# When a square strained island becomes a rectangle

A strained island pays energy for its side walls and gains energy when its edges let the strain relax into the substrate. The side-wall cost favours a square. The elastic gain favours a narrow shape once the island is large enough. A model with one shape coordinate shows where the change occurs.

## The model

Take a rectangular island with sides $s$ and $t$, fixed height $h$ and volume $V=sth$. Its energy per volume, apart from terms that do not depend on $s$ and $t$, is taken to be

$$\frac{G}{V}=f(s)+f(t),\qquad f(s)=\frac{1}{s}\left[A-c\,h\ln\frac{s}{\varphi h}\right].$$

Here $A/2$ is the energy per side-wall area, $c>0$ is the elastic relaxation parameter (energy per volume), and $\varphi$ is a number set by the wall shape. All three are independent of $s$ and $t$.

## Step 1: the best square

The derivative is

$$f'(s)=\frac{ch}{s^2}\left[\ln\frac{s}{\varphi h}-1-\frac{A}{ch}\right].$$

It changes from negative to positive at

$$s_0=e\,\varphi h\,e^{A/(ch)}.$$

If material can move between islands, so that $V$ is free, the energy per volume is lowest when both sides equal $s_0$. Written with $s_0$, the side function becomes

$$f(s)=-\frac{ch}{s}\left[1+\ln\frac{s}{s_0}\right].$$

## Step 2: one coordinate for the shape

Now fix the volume. With $h$ fixed, the area $L^2=st$ is fixed too, and every allowed rectangle has

$$s=Le^{u},\qquad t=Le^{-u}.$$

The square is $u=0$, and the aspect ratio is $r=e^{2|u|}$. With $\lambda=\ln(L/s_0)$, the energy is

$$g(u)=\frac{G}{V}=-\frac{2ch}{L}\left[(1+\lambda)\cosh u-u\sinh u\right].$$

Its slope and its curvature at the square are

$$g'(u)=\frac{2ch}{L}\left[u\cosh u-\lambda\sinh u\right],\qquad g''(0)=\frac{2ch}{L}(1-\lambda).$$

The curvature changes sign at $\lambda=1$, so the square loses stability at

$$L_c=e\,s_0.$$

The island volume at this point is $e^2$ times that of the best square of the same height.

## Step 3: the shape beyond the threshold

For $u>0$ the slope vanishes when $\lambda=u\coth u$. The right-hand side starts at 1 and rises without bound, because its derivative is $(\sinh 2u-2u)/(2\sinh^2u)>0$. Two cases follow:

- **$L\le e s_0$:** the energy rises with $|u|$, and the square is the minimum.
- **$L>e s_0$:** the energy first falls and then rises, giving one rectangle and its copy turned by 90°.

The aspect ratio therefore grows continuously from 1. In terms of $r$, the sides are

$$s_{\rm short}=s_0\,r^{1/(r-1)},\qquad s_{\rm long}=s_0\,r^{r/(r-1)}.$$

For $r=2$ they are $2s_0$ and $4s_0$. As $r$ grows, the short side shrinks from $e s_0$ towards $s_0$, since $\ln r/(r-1)$ is the mean slope of the concave logarithm between 1 and $r$. Added volume then goes into length.

## Numbers for a model silicide island

Consider a model strained silicide island on silicon at 1100 K, with height 10 nm. The assumed parameters at this temperature are $A$ = 0.2 J/m², $c$ = 0.01 GPa and $\varphi$ = 0.8. The results belong to this model, not to a particular silicide.

The side lengths of the island of lowest energy are plotted against $L=\sqrt{st}$, with $h$ = 10 nm, $A$ = 0.2 J/m², $c$ = 0.01 GPa and $\varphi$ = 0.8 held fixed. Up to $L_c$ = 437 nm the two sides are equal and grow together. Beyond it they separate continuously: the long side rises steeply, while the short side falls towards $s_0$.

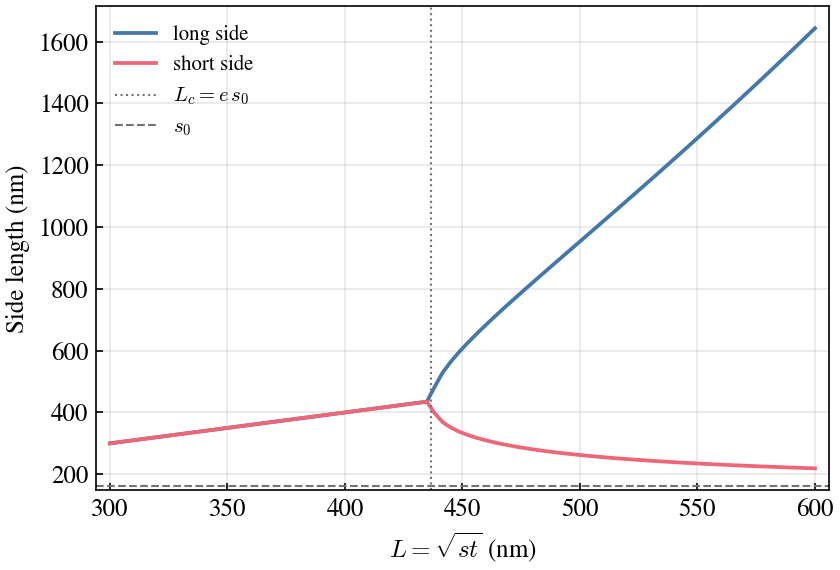

| Aspect ratio $r$ | $L=\sqrt{st}$ (nm) | Short side (nm) | Long side (nm) |
|---|---|---|---|
| 1 (threshold) | 437 | 437 | 437 |
| 2 | 454 | 321 | 643 |
| 4 | 510 | 255 | 1020 |
| 8 | 612 | 216 | 1730 |

The energy released when a square relaxes at fixed volume to the rectangle of lowest energy is

$$\Delta G=2ch^2L(\cosh u-1)\left(1-\frac{u}{\sinh u}\right).$$

For $r=2$, where $u=\tfrac12\ln2$, this is 6.79 eV, or 71.7 times $k_BT$.

## Comparison with the general statement

The general statement gives $s_0$ and $e s_0$ for any positive $A$, $c$, $\varphi$ and $h$. The last column below comes from the original energy in $s$ and $t$, by finding numerically the zero of its slope or curvature without using $s_0$.

| Quantity | General formula | Numerical solution |
|---|---|---|
| Best square side | 160.68 nm | 160.68 nm |
| Side at loss of stability | 436.79 nm | 436.79 nm |

The two lengths answer different questions. The side $s_0$ minimises energy per volume when islands can exchange material. The side $e s_0$ is where a square of fixed volume starts to elongate. A square between these two sizes is larger than the best one, yet it is stable against elongation.